# A classical charge in a plane wave: one mode in light-front variables

## Problem

An electron of mass $m$ and charge $q=-e$ meets one linearly polarised mode travelling along $-z$, with zero scalar potential and

$$A_x=\frac{mc}{e}\,a(\varphi),\qquad a=K\sin\varphi,\qquad \varphi=\kappa\,(ct+z).$$

At $\varphi=0$, where the potential vanishes, the electron is at the origin and moves along $+z$ with speed $\beta_0c$ and Lorentz factor $\gamma_0$.

- (a) Find the conserved quantities, the momentum and the orbit.
- (b) Find the mass shell of the average momentum, and treat an electron that starts at rest.
- (c) Derive the momentum in a general plane wave and compare.
- (d) Apply the model to electrons of total energy 1 GeV in an undulator with $K$ = 1 and an assumed period $\lambda_u$ = 30 mm.
- (e) Compare with the motion in the static undulator field.

**Premises and conventions.** The electron is a classical point charge in a prescribed field, without radiation reaction. Units are SI, the metric is $(+,-,-,-)$, and $\tau$ is proper time. The kinetic momentum is $p^\mu=mc\,u^\mu$ with $u^\mu=(\gamma,u_x,u_y,u_z)$, and $u_0=\gamma_0\beta_0$ denotes the initial $u_z$. Light-front components are $x^\pm=ct\pm z$ and $u^\pm=\gamma\pm u_z$, so the mass shell reads $u^+u^--u_x^2-u_y^2=1$. Brackets $\langle\cdot\rangle$ denote the average over one period of the phase, and a prime denotes $d/d\varphi$.

## Solution

### (a) Constants of motion and orbit

The fields are $E_x=-\partial_tA_x=-(mc^2\kappa/e)\,a'$ and $B_y=\partial_zA_x=(mc\kappa/e)\,a'$. There is no force along $y$, so $u_y=0$. The other components of the Lorentz equation are

$$\frac{du_x}{d\tau}=c\kappa a'u^+,\qquad \frac{d\gamma}{d\tau}=c\kappa a'u_x,\qquad \frac{du_z}{d\tau}=-c\kappa a'u_x .$$

Adding the last two gives the first constant of motion,

$$u^+=\eta\equiv\gamma_0(1+\beta_0).$$

Hence $d\varphi/d\tau=c\kappa\eta$ is constant, and the phase can replace proper time. The first equation becomes $u_x'=a'$. The second constant is therefore the transverse canonical momentum $p_x+qA_x=mc\,(u_x-a)$, which is zero by the initial condition. The mass shell supplies the remaining component:

$$u_x=a,\qquad u^-=\frac{1+a^2}{\eta}. \tag{1}$$

Since $\gamma_0-u_0=1/\eta$, this is equivalent to

$$\gamma=\gamma_0+\frac{a^2}{2\eta},\qquad u_z=u_0-\frac{a^2}{2\eta}. \tag{2}$$

Integrating $dx^\mu/d\varphi=u^\mu/(\kappa\eta)$ gives the orbit:

$$x=\frac{K(1-\cos\varphi)}{\kappa\eta},\qquad x^+=\frac{\varphi}{\kappa},\qquad x^-=\frac{(1+K^2/2)\,\varphi-(K^2/4)\sin2\varphi}{\kappa\eta^2}. \tag{3}$$

### (b) Average shell and start from rest

With $\langle a\rangle=0$ and $\langle a^2\rangle=K^2/2$, equation (1) gives

$$\langle u^+\rangle\langle u^-\rangle-\langle u_x\rangle^2=1+\frac{K^2}{2}\equiv\mu^2 .$$

The average momentum thus lies on a shell of mass $m_*=\mu m$, while the instantaneous momentum stays on the shell of mass $m$. The displacement per cycle is proportional to $\langle u^\mu\rangle$, so the drift has the Lorentz factor

$$\gamma_d=\frac{\langle\gamma\rangle}{\mu}=\frac{\gamma_0+K^2/(4\eta)}{\mu}.$$

A boost along $z$ rescales $\eta$ and leaves $K$ and $\kappa\eta$ unchanged. Each such frame is therefore labelled by its value of $\eta$.

**Initial rest frame, $\eta=1$.** Equation (2) gives

$$\gamma=1+\frac{a^2}{2},\qquad u_z=-\frac{a^2}{2}.$$

The electron is pushed along the direction of the wave and is at rest again at each zero of $a$. For the given $K$, its Lorentz factor peaks at 1.50 and has the phase average 1.25.

**Drift rest frame, $\eta=\mu$.** Here the terms linear in $\varphi$ cancel in $z=(x^+-x^-)/2$, leaving a figure of eight:

$$x-X=-X\cos\varphi,\qquad z=Z\sin2\varphi,\qquad X=\frac{K}{\kappa\eta},\qquad Z=\frac{K}{8\mu}\,X .$$

### (c) General plane wave

Let $A^\mu$ depend on $\varphi=k\cdot x$ alone, with $k\cdot k=0$ and $k\cdot A=0$. Let $p_0$ be the four-momentum at a phase where $A=0$. The field tensor is $F^{\mu\nu}=k^\mu A'^\nu-k^\nu A'^\mu$, so

$$\frac{dp^\mu}{d\tau}=\frac qm\left[k^\mu\,(A'\cdot p)-A'^\mu\,(k\cdot p)\right].$$

Contraction with $k$ shows that $k\cdot p=k\cdot p_0$ is conserved, and $d\varphi/d\tau=k\cdot p_0/m$. It follows that

$$(p+qA)'=k\,\frac{q\,A'\cdot p}{k\cdot p_0}.$$

The canonical momentum changes along $k$, so its components transverse to the propagation direction are conserved. Write $p=p_0-qA+fk$. The condition $p\cdot p=p_0\cdot p_0$ is linear in $f$, because $k$ is null, and gives

$$p=p_0-qA+k\,\frac{2q\,p_0\cdot A-q^2A\cdot A}{2\,k\cdot p_0}. \tag{4}$$

Define $a^2=-q^2A\cdot A/(mc)^2$. For a periodic potential with $\langle A\rangle=0$,

$$\langle p\rangle=p_0+k\,\frac{m^2c^2\langle a^2\rangle}{2\,k\cdot p_0},\qquad \langle p\rangle\cdot\langle p\rangle=m_*^2c^2,\qquad m_*=m\sqrt{1+\langle a^2\rangle}. \tag{5}$$

For a charge at rest where $A=0$, choose the gauge $A^0=0$. Then $p_0\cdot A=0$ and $k\cdot p_0=mck^0$, and the time component of (4) is $\gamma=1+a^2/2$ for any waveform and polarisation.

**Comparison.** The single mode has $k^\mu=\kappa(1,0,0,-1)$, $k\cdot p_0=mc\kappa\eta$ and $p_0\cdot A=0$, so $f=mc\,a^2/(2\kappa\eta)$. The term $-qA$ gives $u_x=a$. The term $fk$ leaves $u^+$ unchanged and adds $a^2/\eta$ to $u^-$. This reproduces (1), and (5) with $\langle a^2\rangle=K^2/2$ reproduces $m_*=\mu m$.

### (d) The undulator as an equivalent wave

In the plane of the orbit, take the static potential $A_x=(mc/e)K\sin k_uz$ with $k_u=2\pi/\lambda_u$. Its peak field is $B_0=Kmck_u/e$.

In the initial rest frame, with coordinates $\tilde t$ and $\tilde z$, its phase is $k_u(u_0c\tilde t+\gamma_0\tilde z)$. The corresponding wave four-vector has the square $-k_u^2$, so the null premise of (4) is not met. We define the equivalent wave as the null wave with the same $K$ and the same frequency in this frame:

$$\kappa\eta=k_uu_0,\qquad\text{that is,}\qquad \kappa=\frac{\beta_0}{1+\beta_0}\,k_u .$$

A distant observer on the $+z$ axis receives the signal from each point of the orbit at the time $x^-/c$ plus a constant. The fundamental wavelength is therefore the advance of $x^-$ per cycle. From (3),

$$\lambda_1=\frac{2\pi\mu^2}{\kappa\eta^2}=\frac{\lambda_u\,(1+K^2/2)}{\gamma_0^2\,\beta_0(1+\beta_0)}. \tag{6}$$

For $\gamma_0\gg1$ this becomes $\lambda_u(1+K^2/2)/(2\gamma_0^2)$. The factor $1+K^2/2$ is $(m_*/m)^2$.

The model with the assumed period gives these values, in the laboratory frame unless stated otherwise:

| Quantity | Value |
|---|---|
| Initial Lorentz factor $\gamma_0$ | 1957 |
| Conserved $u^+=\eta$ | 3914 |
| Peak field $B_0$ | 0.357 T |
| Equivalent wavelength $2\pi/\kappa$ | 60.0 mm |
| $m_*c^2$ | 0.626 MeV |
| Drift Lorentz factor $\gamma_d$ | 1598 |
| Transverse amplitude $X$ | 2.44 µm |
| Longitudinal amplitude $Z$ in the drift frame | 0.249 µm |
| Peak energy gain in the wave, $mc^2K^2/(2\eta)$ | 65.3 eV |
| Fundamental wavelength $\lambda_1$ | 5.88 nm |
| Photon energy $2\pi\hbar c/\lambda_1$ | 211 eV |

### (e) Comparison with the static field

The static field does no work, so it conserves $\gamma$, whereas the wave conserves $u^+$. The energy gain in the table thus belongs to the equivalent wave. The transverse canonical momentum is conserved in both fields. For $u_0>K$, the static solution is

$$u_x=a=K\sin k_uz,\qquad u_z=\sqrt{u_0^2-a^2}.$$

In the initial rest frame its Lorentz factor is

$$\tilde\gamma=\gamma_0^2-u_0u_z=1+\frac{a^2}{2}+\frac{a^4}{8u_0^2}+O(u_0^{-4}),$$

which tends to the plane-wave result as $u_0\to\infty$ at fixed $K$.

The advance of $x^-$ per period follows from $dx^-/dz=\gamma_0/u_z-1$. With the average taken over the phase $k_uz$,

$$\lambda_s=\lambda_u\left\langle\frac{1+a^2}{u_z(\gamma_0+u_z)}\right\rangle . \tag{7}$$

Now use the expansion

$$\frac{u_0\eta}{u_z(\gamma_0+u_z)}=1+\frac{3a^2}{4u_0^2}+O(u_0^{-4})$$

together with $\langle a^4\rangle=\frac{3}{8}K^4$. Dividing (7) by (6), written as $\lambda_1=\lambda_u\mu^2/(u_0\eta)$, gives

$$\frac{\lambda_s}{\lambda_1}-1=\frac{3}{8}\,\frac{K^2\left(1+\frac{3}{4}K^2\right)}{\mu^2u_0^2}+O(u_0^{-4}).$$

For the given beam the leading term is 1.14 × 10⁻⁷, and numerical integration of (7) gives 1.14 × 10⁻⁷. The single null mode therefore reproduces the fundamental wavelength of the static undulator, 5.88 nm, to better than one part in a million.

The difference $\lambda_s/\lambda_1-1$ falls as $u_0^{-2}$ once $u_0\gg K$, giving straight lines on logarithmic axes when it is plotted against the electron energy. The curves compare the integral (7) with the leading term for $K$ = 1 and for a stronger undulator with $K=3$, and they do not depend on $\lambda_u$. The integral rises visibly above the leading term only at the lowest energies, where $u_0$ approaches $K$ and the equivalent wave ceases to be a good model of the static field.

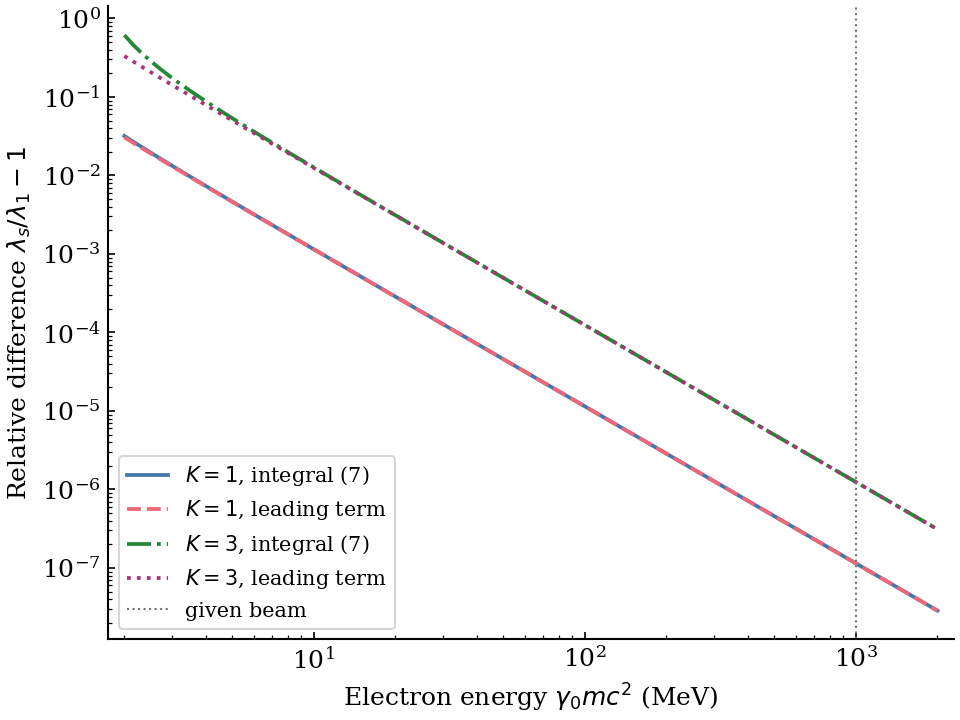

